\section*{Parabolic grain growth driven by charged vacancies: marginal comments}

\paragraph{Beside the statement.}
Polycrystalline silicon with a uniform electron concentration $n$ is annealed for a time $t$ at a constant temperature $T$. Its mean grain diameter grows from $L_0$ to $L$. The law to be derived is
\begin{equation}\label{eq:law}
L^2-L_0^2=K_i\,t\,\frac{1+b\,n/n_i}{1+b}\qquad(n\ \text{constant}).
\end{equation}
Here $n_i$ is the intrinsic carrier concentration at $T$, and $K_i$ is the growth constant of intrinsic material. The number $b$ is the ratio of the boundary jump rate carried by singly negative vacancies to that carried by neutral vacancies, again in intrinsic material. We write $u=n/n_i$ and denote Boltzmann's constant by $k_B$.

\paragraph{Beside the conditions.}
The range of validity is set by five premises.
\begin{enumerate}
\item \emph{Driving force.} The grains fill a three-dimensional volume whose outer surface is left out. All boundaries have the same energy $\gamma$ per area, independent of doping, and meet in threes at $120^\circ$ along freely moving lines. Boundary energy supplies the whole driving force, with no pinning and no solute drag.
\item \emph{Self-similarity.} From $t=0$ on, the grain structure keeps its statistical shape and changes in scale alone. Samples of different doping start from the same structure.
\item \emph{Jumps.} An atom crosses a boundary by jumping into a neutral or a singly negative vacancy of the boundary layer. The free energy gained per jump is small compared with $k_BT$.
\item \emph{Vacancies.} They are dilute and in equilibrium with the lattice and the electrons. The formation free energy of the neutral vacancy, the position of its acceptor level in the gap and the jump rates of both charge states are independent of doping.
\item \emph{Electrons.} The carriers obey Boltzmann statistics in bands that doping does not shift. The bands are flat up to the boundaries, and the charge of vacancies and boundaries is left out of the charge balance.
\end{enumerate}

\paragraph{Beside ``curvature drives growth''.}
Let $\kappa$ be the sum of the two principal curvatures, so that $\kappa=2/R$ on a sphere of radius $R$. Count displacements and the boundary velocity $v$ as positive in the direction that is inward on that sphere. A displacement $dx$ of an element $dA$ changes its area by $-\kappa\,dA\,dx$ and transfers the volume $dA\,dx$ from one grain to the other. The energy released per transferred volume is the driving pressure
\begin{equation}\label{eq:p}
p=\gamma\kappa .
\end{equation}

\paragraph{Beside ``velocity is proportional to pressure''.}
Let $\Omega$ be the atomic volume and $\delta$ the distance that the boundary advances when one layer of atoms crosses it. At $p=0$ an atom of that layer crosses at a rate $\Gamma$, equal in both directions. At finite $p$ a forward jump lowers the free energy by $p\Omega$, and detailed balance fixes the ratio of forward to backward rates at $\exp(p\Omega/k_BT)$. With the saddle point taken midway, each rate carries half of this exponent:
\begin{equation}\label{eq:sinh}
v=\delta\Gamma\left(e^{z}-e^{-z}\right)=2\delta\Gamma\sinh z,
\qquad z=\frac{p\Omega}{2k_BT}.
\end{equation}
By premise 3 we replace $\sinh z$ by $z$. Together with \eqref{eq:p} this gives
\begin{equation}\label{eq:M}
v=M\gamma\kappa,\qquad M=\frac{\delta\,\Omega\,\Gamma}{k_BT},
\end{equation}
which defines the mobility $M$.

\paragraph{Beside the step from one boundary to the mean size.}
By \eqref{eq:M} an isolated spherical grain shrinks, with $dR/dt=-2M\gamma/R$. Growth of the mean size has to be obtained from the whole network. Its total area $A$ changes through the motion of the faces and through the motion of the junction lines. The second contribution is proportional to the sum of the three unit vectors that lie in the adjoining faces, normal to the line. At $120^\circ$ this sum is zero. Faces and grains vanish at zero area, so their disappearance causes no jump in $A$. Hence
\begin{equation}\label{eq:area}
\frac{dA}{dt}=-\int\kappa v\,dA=-M\gamma\,\langle\kappa^2\rangle A ,
\end{equation}
where the brackets denote the average over boundary area.

In a fixed volume, self-similarity makes $A$ proportional to $1/L$ and gives $\langle\kappa^2\rangle=q/L^2$, with a positive constant $q$. Then $d\ln A/dt=-d\ln L/dt$, and \eqref{eq:area} becomes
\begin{equation}\label{eq:rate}
\frac{dL}{dt}=\frac{qM\gamma}{L},
\qquad\text{or}\qquad
\frac{d(L^2)}{dt}=K\equiv2qM\gamma .
\end{equation}
The shape factor $q$ is independent of doping. Indeed, with $\int M\gamma\,dt$ as the time variable, the law of motion \eqref{eq:M} contains no material parameter. All samples therefore pass through the same sequence of structures, and doping sets the speed at which they do so.

\paragraph{Beside ``vacancies follow the Fermi level''.}
A boundary site is occupied by an atom, neutrally vacant, or vacant with one extra electron. Give the occupied state the statistical weight $1$. Let $G_0$ be the formation free energy of the neutral vacancy, $E_a$ its acceptor level and $g$ the degeneracy of the negative state relative to the neutral one. Taking the extra electron from the Fermi level $E_F$ costs $E_a-E_F$, so the two vacant states have the weights
\begin{equation}\label{eq:weights}
y_0=e^{-G_0/k_BT},\qquad y_-=y_0\,g\,e^{(E_F-E_a)/k_BT}.
\end{equation}
The site fractions are $c_0=y_0/Z$ and $c_-=y_-/Z$, with $Z=1+y_0+y_-$. Dilution means $y_0+y_-\ll1$, and we set $Z=1$. The neutral fraction is then independent of $E_F$. With $E_i$ the Fermi level of intrinsic material, the negative fraction is
\begin{equation}\label{eq:cminus}
c_-=c_0\,r\,w,\qquad r=g\,e^{(E_i-E_a)/k_BT},\qquad w=e^{(E_F-E_i)/k_BT}.
\end{equation}

\paragraph{Beside the factor $n/n_i$.}
For a parabolic conduction band with edge $E_c$ and effective density of states $N_c$,
\begin{equation}\label{eq:FD}
\frac{n}{N_c}=\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{1+e^{x-\eta}},
\qquad\eta=\frac{E_F-E_c}{k_BT}.
\end{equation}
Boltzmann statistics drops the $1$ in the denominator, which leaves $n=N_ce^{\eta}$. Likewise $n_i=N_ce^{\eta_i}$, where $\eta_i$ is the intrinsic value of $\eta$. Division gives
\begin{equation}\label{eq:wu}
w=e^{\eta-\eta_i}=\frac{n}{n_i}=u .
\end{equation}
The link to phosphorus is charge neutrality. With $N_D$ ionised donors and $n_i^2/n$ holes per volume, $n=N_D+n_i^2/n$, so that
\begin{equation}\label{eq:ND}
\frac{N_D}{n_i}=u-\frac1u .
\end{equation}
Thus $u=1$ belongs to $N_D=0$. Phosphorus held in neutral form, in clusters or at boundaries, does not count in $N_D$.

\paragraph{Beside the denominator $1+b$.}
Let $\nu_0$ and $\nu_-$ be the rates at which an atom crosses when its receiving site is a neutral or a negative vacancy. These two cases exclude each other, so their contributions add. By \eqref{eq:cminus} and \eqref{eq:wu},
\begin{equation}\label{eq:Gamma}
\Gamma=\nu_0c_0+\nu_-c_-=\Gamma_0(1+bu),
\qquad\Gamma_0=\nu_0c_0,\qquad b=\frac{\nu_-}{\nu_0}\,r .
\end{equation}
The ratio $b$ is thus a ratio of populations multiplied by a ratio of jump rates. Inserting \eqref{eq:Gamma} into \eqref{eq:M} and \eqref{eq:rate} gives $K=2q\gamma\delta\Omega\Gamma_0(1+bu)/k_BT$. Intrinsic material contains negative vacancies too, so its growth constant, the value at $u=1$, carries the factor $1+b$:
\begin{equation}\label{eq:K}
K_i=\frac{2q\gamma\delta\,\Omega\,\Gamma_0}{k_BT}\,(1+b),
\qquad K=K_i\,\frac{1+bu}{1+b}.
\end{equation}
At constant $n$ and $T$, $K$ is constant. Integration of \eqref{eq:rate} from $0$ to $t$ yields $L^2-L_0^2=Kt$, which is \eqref{eq:law}.

\paragraph{Beside ``at constant $n$''.}
Suppose that $n$ varies in time while it stays uniform and the vacancies stay in equilibrium. Since $K$ is linear in $u$, the integration gives \eqref{eq:law} with $n/n_i$ replaced by the time average $t^{-1}\int_0^tu\,dt'$.

\paragraph{Beside ``in equilibrium''.}
Raising $E_F$ adds negative vacancies to an unchanged population of neutral ones. If the total $c_0+c_-$ were instead frozen at its intrinsic value, $c_0$ would be multiplied by $(1+r)/(1+ru)$, and the result would be
\begin{equation}\label{eq:frozen}
\left.\frac{K}{K_i}\right|_{\text{frozen}}=\frac{1+bu}{1+b}\,\frac{1+r}{1+ru}.
\end{equation}
For $\nu_-=\nu_0$, that is $b=r$, this ratio equals $1$, whereas \eqref{eq:K} still rises with $u$. The enhancement in \eqref{eq:law} comes from the creation of vacancies and does not require the negative ones to jump faster.

\paragraph{Beside the reading of a concentration series.}
By \eqref{eq:K}, $(L^2-L_0^2)/t$ is a linear function of $u$ with slope $K_ib/(1+b)$ and extrapolated intercept $K_i/(1+b)$. Slope divided by intercept gives $b$, without knowledge of $q$ or $\gamma$. The two logarithmic derivatives are
\begin{equation}\label{eq:slopes}
f\equiv\frac{\partial\ln K}{\partial\ln u}=\frac{bu}{1+bu},
\qquad
\frac{\partial\ln L}{\partial\ln t}=\frac12\left(1-\frac{L_0^2}{L^2}\right).
\end{equation}
By \eqref{eq:Gamma}, $f$ is also the share of jumps carried by negative vacancies, and it passes $1/2$ at $u=1/b$. The time exponent stays below $1/2$ and approaches it as $L/L_0$ grows.

\paragraph{Beside ``Boltzmann statistics''.}
Carrier statistics entered the growth law through \eqref{eq:wu}. With the full integral \eqref{eq:FD}, equation \eqref{eq:law} holds with $w=e^{\eta-\eta_i}$ in place of $n/n_i$, where $\eta$ and $\eta_i$ solve \eqref{eq:FD} for $n$ and $n_i$. The product $e^{-\eta}\mathcal F_{1/2}(\eta)$ has an integrand proportional to $\sqrt x/(e^{\eta}+e^{x})$, which decreases with $\eta$. Therefore $w>u$ for $u>1$, and at given $K_i$ and $b$ the Boltzmann form is a lower bound on the growth constant with Fermi--Dirac statistics.

\paragraph{Beside the numbers: a phosphorus series at 900~$^\circ$C.}
Take a model polysilicon with $L_0=50$~nm, annealed for 3600~s, with $n/n_i$ from 1 to 30. The assumed parameters are $\gamma=0.5$~J/m$^2$, $q=1$, $\delta=0.3$~nm, $\Omega=0.02$~nm$^3$, $\Gamma_0=2$~s$^{-1}$ and $b=0.2$. All results below belong to this model.

At the initial root-mean-square curvature $\sqrt q/L_0$, the argument in \eqref{eq:sinh} is $z=0.0062$, and $\sinh z$ exceeds $z$ by 6.4 parts per million, in keeping with premise 3. Equation \eqref{eq:K} gives $K_i=0.889$~nm$^2$/s. Equations \eqref{eq:ND}, \eqref{eq:slopes}, \eqref{eq:K} and \eqref{eq:law} then give the series.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n/n_i$ & $N_D/n_i$ & $f$ & $K$ (nm$^2$/s) & $L$ (nm)\\
\hline
1 & 0 & 0.167 & 0.889 & 75.5\\
3 & 2.67 & 0.375 & 1.19 & 82.3\\
10 & 9.90 & 0.667 & 2.22 & 102\\
30 & 29.97 & 0.857 & 5.19 & 145\\
\hline
\end{tabular}
\end{center}

Negative vacancies carry half of the jumps at $n/n_i=5.0$, between the second and third rows. Across the series $K$ rises by a factor of 5.83 and the final diameter by a factor of 1.93, while the time exponent at the end of the anneal rises from 0.281 to 0.441. With Fermi--Dirac statistics and an assumed ratio $n_i/N_c=0.02$, the last row has $w=36.8$ in place of $u=30$, and its final diameter becomes 157~nm instead of 145~nm.

Adding the jump rates in \eqref{eq:Gamma} makes $K$ the sum of a constant part from neutral vacancies and a part proportional to $n/n_i$ from negative ones. The plot shows both parts and their sum at 900~$^\circ$C with $b=0.2$ and $K_i=0.889$~nm$^2$/s: the parts cross at $n/n_i=5.0$, and beyond this point $K$ approaches proportionality to $n$. The Fermi--Dirac curve, drawn for $n_i/N_c=0.02$, stays close to the Boltzmann result at light doping and rises increasingly above it as $n$ grows.

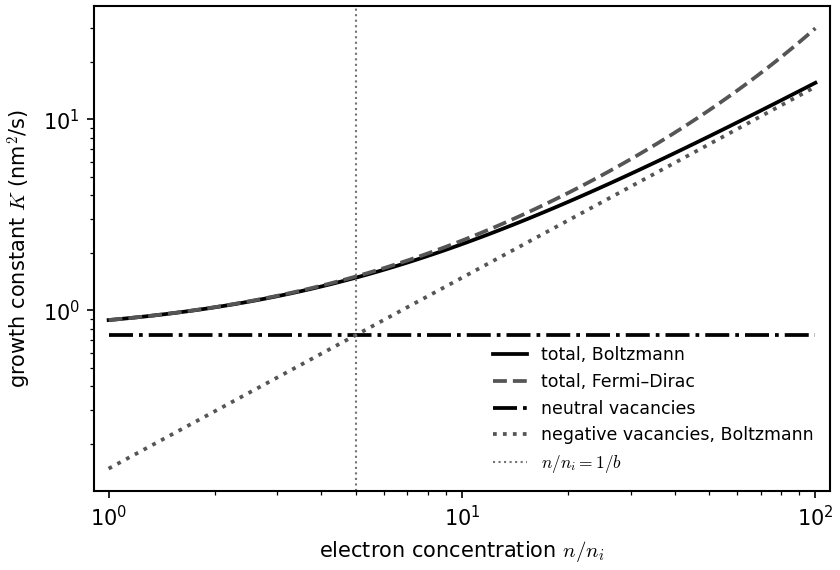

